# Spin one-half following a uniformly precessing field

## Premises and conventions

I take a spin one-half with the Hamiltonian

$$H(t)=\frac{\hbar\omega_0}{2}\,\mathbf n(t)\cdot\boldsymbol\sigma,\qquad \mathbf n(t)=(\sin\theta\cos\omega t,\ \sin\theta\sin\omega t,\ \cos\theta),$$

with constant $\omega_0>0$, $\omega>0$ and $0<\theta<\pi$. The unit vector $\mathbf n$ runs around a cone of half-angle $\theta$, right-handed about $+z$. The matrices $\boldsymbol\sigma$ are the Pauli matrices in the basis where $\sigma_z$ is diagonal.

Since $(\mathbf n\cdot\boldsymbol\sigma)^2=1$ and the trace of $\mathbf n\cdot\boldsymbol\sigma$ is zero, the instantaneous energies are $\pm\hbar\omega_0/2$. The gap $\hbar\omega_0$ is constant. I call the instantaneous eigenstates $|\pm;t\rangle$, with $\mathbf n(t)\cdot\boldsymbol\sigma\,|\pm;t\rangle=\pm|\pm;t\rangle$.

The spin starts in $|+;0\rangle$. By a flip I mean a transition relative to the moving axis:

$$P(t)=\big|\langle -;t|\psi(t)\rangle\big|^2 .$$

My aim is to find $P(t)$ without assuming that $\omega$ is small, and to take the adiabatic limit afterwards.

## Step 1: the moving eigenstates

I define the rotation

$$R(t)=e^{-i\omega t\sigma_z/2}.$$

From $[\sigma_z,\sigma_x]=2i\sigma_y$ and $[\sigma_z,\sigma_y]=-2i\sigma_x$ I get

$$\frac{d}{dt}\big(R\sigma_xR^\dagger\big)=-\frac{i\omega}{2}R[\sigma_z,\sigma_x]R^\dagger=\omega\,R\sigma_yR^\dagger,\qquad
\frac{d}{dt}\big(R\sigma_yR^\dagger\big)=-\omega\,R\sigma_xR^\dagger .$$

With the initial values $\sigma_x$ and $\sigma_y$, the solution for the first operator is

$$R\sigma_xR^\dagger=\sigma_x\cos\omega t+\sigma_y\sin\omega t .$$

The matrix $\sigma_z$ commutes with $R$. Writing $\mathbf n_0=\mathbf n(0)=(\sin\theta,0,\cos\theta)$, I therefore have

$$\mathbf n(t)\cdot\boldsymbol\sigma=R(t)\,(\mathbf n_0\cdot\boldsymbol\sigma)\,R^\dagger(t).$$

The eigenvectors at $t=0$ are

$$|+\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
|-\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.$$

For the first, the upper component of $\mathbf n_0\cdot\boldsymbol\sigma|+\rangle$ is $\cos\theta\cos(\theta/2)+\sin\theta\sin(\theta/2)=\cos(\theta/2)$, and the lower one is $\sin\theta\cos(\theta/2)-\cos\theta\sin(\theta/2)=\sin(\theta/2)$. The second vector is orthogonal to the first, so it belongs to the other eigenvalue. At later times I choose

$$|\pm;t\rangle=R(t)|\pm\rangle .$$

## Step 2: equations for the amplitudes

I expand the state in the moving basis,

$$|\psi(t)\rangle=R(t)|\varphi(t)\rangle,\qquad |\varphi\rangle=a_+|+\rangle+a_-|-\rangle,$$

so that $P=|a_-|^2$. The left side of the Schrödinger equation becomes

$$i\hbar\frac{d}{dt}\big(R|\varphi\rangle\big)=R\left(i\hbar\frac{d}{dt}+\frac{\hbar\omega}{2}\sigma_z\right)|\varphi\rangle,$$

while the right side is $HR|\varphi\rangle=R\,(\hbar\omega_0/2)(\mathbf n_0\cdot\boldsymbol\sigma)|\varphi\rangle$. Multiplying by $R^\dagger$ gives

$$i\frac{d}{dt}|\varphi\rangle=\frac12\big(\omega_0\,\mathbf n_0\cdot\boldsymbol\sigma-\omega\sigma_z\big)|\varphi\rangle .$$

The time dependence of the generator is gone. The price is the term $-\omega\sigma_z/2$, which is not diagonal in the basis $|\pm\rangle$. Its matrix elements follow from the eigenvectors:

$$\langle+|\sigma_z|+\rangle=\cos\theta,\qquad \langle-|\sigma_z|-\rangle=-\cos\theta,\qquad \langle-|\sigma_z|+\rangle=-2\sin\tfrac\theta2\cos\tfrac\theta2=-\sin\theta .$$

With the abbreviation

$$\Delta=\omega_0-\omega\cos\theta$$

the amplitudes obey

$$i\dot a_+=\tfrac12\Delta\,a_++\tfrac12\omega\sin\theta\,a_-,\qquad
i\dot a_-=\tfrac12\omega\sin\theta\,a_+-\tfrac12\Delta\,a_- .$$

The two terms have separate roles. The component of the rotation along $\mathbf n_0$ shifts the splitting from $\omega_0$ to $\Delta$. The component across $\mathbf n_0$ couples the two instantaneous states.

## Step 3: solution

The coefficient matrix of these equations is

$$M=\frac12\begin{pmatrix}\Delta&\omega\sin\theta\\ \omega\sin\theta&-\Delta\end{pmatrix},\qquad
M^2=\frac{L^2}{4}\begin{pmatrix}1&0\\0&1\end{pmatrix},$$

where

$$L^2=\Delta^2+\omega^2\sin^2\theta=\omega_0^2+\omega^2-2\omega\omega_0\cos\theta .$$

I take $L$ as the positive root. It cannot vanish, because $L\ge\omega\sin\theta>0$. Differentiating the amplitude equations once more gives $\ddot a_\pm=-(L^2/4)\,a_\pm$, so each amplitude is a combination of $\cos(Lt/2)$ and $\sin(Lt/2)$.

The initial values are $a_+(0)=1$ and $a_-(0)=0$. The first-order equations then fix the initial slopes:

$$\dot a_+(0)=-\frac{i\Delta}{2},\qquad \dot a_-(0)=-\frac{i\omega\sin\theta}{2}.$$

Hence

$$a_+(t)=\cos\frac{Lt}{2}-\frac{i\Delta}{L}\sin\frac{Lt}{2},\qquad
a_-(t)=-\frac{i\omega\sin\theta}{L}\sin\frac{Lt}{2}.$$

The norm is conserved, since $\Delta^2+\omega^2\sin^2\theta=L^2$ makes $|a_+|^2+|a_-|^2=1$. The flip probability is

$$\boxed{P(t)=\frac{\omega^2\sin^2\theta}{L^2}\,\sin^2\frac{Lt}{2},\qquad L^2=\omega_0^2+\omega^2-2\omega\omega_0\cos\theta}$$

No step required $\omega$ to be small.

## Step 4: a check at short times

For $t\to0$ the result becomes

$$P(t)\to\frac{(\omega t\sin\theta)^2}{4}.$$

I can obtain this from geometry. The spin initially points along the field axis, so the torque on it vanishes at $t=0$ and its direction has no first-order change. The axis itself has turned through the angle $\delta=\omega t\sin\theta$ to first order. A spin at angle $\delta$ from an axis has probability $\sin^2(\delta/2)$ of being found opposite to that axis, which gives $\delta^2/4$ at leading order. The gap $\omega_0$ drops out of this first stage of the motion.

## Step 5: bounds and the adiabatic limit

The largest value of $P$ over time is

$$P_{\max}=\frac{\omega^2\sin^2\theta}{L^2},$$

and it is reached at $t=\pi/L$. The probability returns to zero at $t=2\pi/L$. Averaged over this period, $\sin^2(Lt/2)$ gives $1/2$, so the mean flip probability is $P_{\max}/2$.

For slow precession, $\omega<\omega_0$, the bounds $-1\le\cos\theta\le1$ imply $\omega_0-\omega\le L\le\omega_0+\omega$. Therefore

$$\left(\frac{\omega\sin\theta}{\omega_0+\omega}\right)^2\le P_{\max}\le\left(\frac{\omega\sin\theta}{\omega_0-\omega}\right)^2 .$$

Both sides, divided by $(\omega\sin\theta/\omega_0)^2$, tend to 1 as $\omega/\omega_0\to0$. This proves the leading estimate

$$P_{\max}\simeq\left(\frac{\omega\sin\theta}{\omega_0}\right)^2 .$$

The estimate itself is not a strict bound. Expanding $1/L^2$ to the next order,

$$P_{\max}=\frac{\omega^2\sin^2\theta}{\omega_0^2}\left[1+\frac{2\omega}{\omega_0}\cos\theta+O\!\left(\frac{\omega^2}{\omega_0^2}\right)\right],$$

I see that for $\theta<\pi/2$ and sufficiently small $\omega$ the peak lies above it.

A strict bound follows from completing the square the other way:

$$L^2=(\omega-\omega_0\cos\theta)^2+\omega_0^2\sin^2\theta\ \ge\ \omega_0^2\sin^2\theta,$$

which gives

$$P(t)\le\frac{\omega^2}{\omega_0^2}\qquad\text{for every } t .$$

The bound does not contain the duration. A slow precession can continue for any number of turns without the flip probability building up, because the constant coupling $\omega\sin\theta/2$ acts between states split by $\Delta$ and produces a bounded oscillation.

The condition of slowness matters. For $\theta<\pi/2$ the choice $\omega=\omega_0/\cos\theta$ makes $\Delta=0$ and $L=\omega\sin\theta$. Then $P_{\max}=1$, and the spin flips completely relative to the moving axis.

$\omega/\omega_0$ is varied in the plot at fixed $\theta=$ 55°, with the exact $P_{\max}$ drawn beside the leading estimate and the strict bound. For slow precession the exact curve merges with the estimate. It reaches 1 at the marked ratio $\omega/\omega_0=$ 1.74, where $\Delta=0$, and falls again beyond it, while the estimate keeps rising.

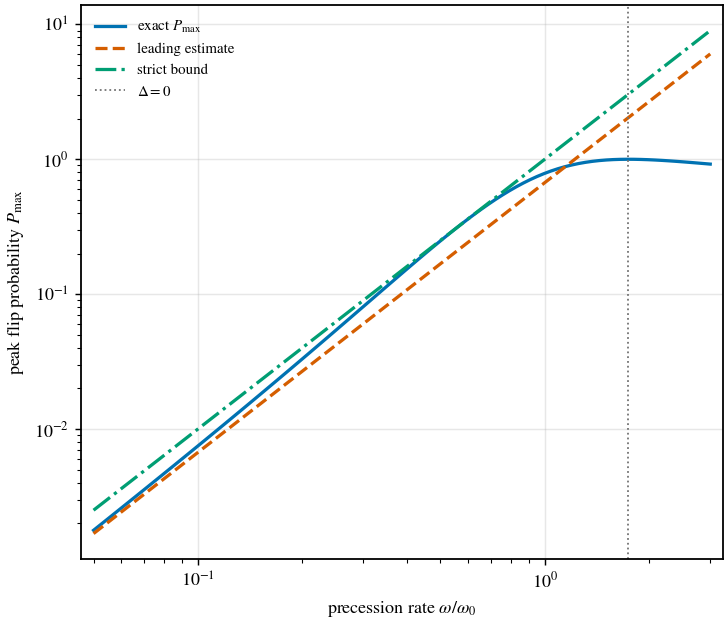

## Step 6: the phase of the state that follows

The amplitude $a_+$ also contains the geometric phase. I let $\omega\to0$ while the turned angle $\phi=\omega t$ stays fixed. Then $\Delta/L\to1$, and

$$a_+-e^{-iLt/2}=i\left(1-\frac{\Delta}{L}\right)\sin\frac{Lt}{2}\to0 .$$

The phase must be kept to first order in $\omega$, because $t=\phi/\omega$ grows:

$$(L-\omega_0)t=\frac{L^2-\omega_0^2}{L+\omega_0}\,\frac{\phi}{\omega}
=\phi\,\frac{\omega-2\omega_0\cos\theta}{L+\omega_0}\to-\phi\cos\theta .$$

So $a_+e^{i\omega_0t/2}\to e^{i\phi\cos\theta/2}$. After one full turn, $\phi=2\pi$ and $R=e^{-i\pi\sigma_z}=-1$. With $T=2\pi/\omega$ the limiting behaviour is

$$e^{i\omega_0T/2}\,|\psi(T)\rangle\to-e^{i\pi\cos\theta}|+\rangle=e^{-i\pi(1-\cos\theta)}|+\rangle .$$

The factor removed on the left is the dynamical phase. What remains is the Berry phase $-\pi(1-\cos\theta)$, which is minus half the solid angle $2\pi(1-\cos\theta)$ of the cone. The same solution thus contains both parts of adiabatic following: a vanishing flip probability and a finite geometric phase.

## Numerical illustration: an NV centre in a rotating diamond

I use a model NV centre with electron spin 1 and an assumed nuclear spin one-half on the nitrogen site. The diamond turns about the laboratory $z$ axis at angular frequency $\omega$, and the NV axis $\mathbf n$ makes the angle $\theta$ with it. There is no external magnetic field. With dimensionless spin operators $\mathbf S$ and $\mathbf I=\boldsymbol\sigma/2$, and with $x',y'$ fixed in the crystal across $\mathbf n$, the model Hamiltonian is

$$H=\hbar D(\mathbf S\cdot\mathbf n)^2+\hbar A(\mathbf S\cdot\mathbf n)(\mathbf I\cdot\mathbf n)+\hbar A_\perp\big(S_{x'}I_{x'}+S_{y'}I_{y'}\big).$$

In the frame of the crystal this Hamiltonian is constant, and the rotation adds $-\hbar\omega(S_z+I_z)$. I restrict the electron to the state with $\mathbf S\cdot\mathbf n=+1$. In that state $S_{x'}$ and $S_{y'}$ have zero expectation value, and $S_z$ has the expectation value $\cos\theta$. The projected Hamiltonian is

$$H_{\rm nuc}=\hbar(D-\omega\cos\theta)+\hbar A\,\mathbf I\cdot\mathbf n_0-\hbar\omega I_z .$$

The first term is a common energy and cannot flip the nucleus. The rest is the generator of Step 2 with $\omega_0=A$. The nuclear spin therefore sees a hyperfine field that precesses with the crystal, and the boxed formula applies within this projected model.

I set the rotation to 5000 turns per second and the angle to $\theta=$ 55°. For the hyperfine splitting I take the assumed value $A/2\pi=$ 3 × 10⁶ s⁻¹. The nucleus starts with projection $+1/2$ on the NV axis. The results are:

| Quantity | Value |
|---|---|
| $\omega/\omega_0$ | 0.00167 |
| peak flip probability $P_{\max}$ | 1.867 × 10⁻⁶ |
| leading estimate $(\omega\sin\theta/\omega_0)^2$ | 1.864 × 10⁻⁶ |
| strict bound $(\omega/\omega_0)^2$ | 2.778 × 10⁻⁶ |
| mean flip probability $P_{\max}/2$ | 9.337 × 10⁻⁷ |
| period $2\pi/L$ of the flip oscillation | 334 ns |

The peak exceeds the leading estimate by 0.191 % and stays below the strict bound. During one turn of the diamond the flip probability passes through 599 oscillations, and its peak is the same in each complete one. In this model the nuclear spin follows the NV axis with a probability of at least $1-P_{\max}$ at every moment, however many turns the diamond makes.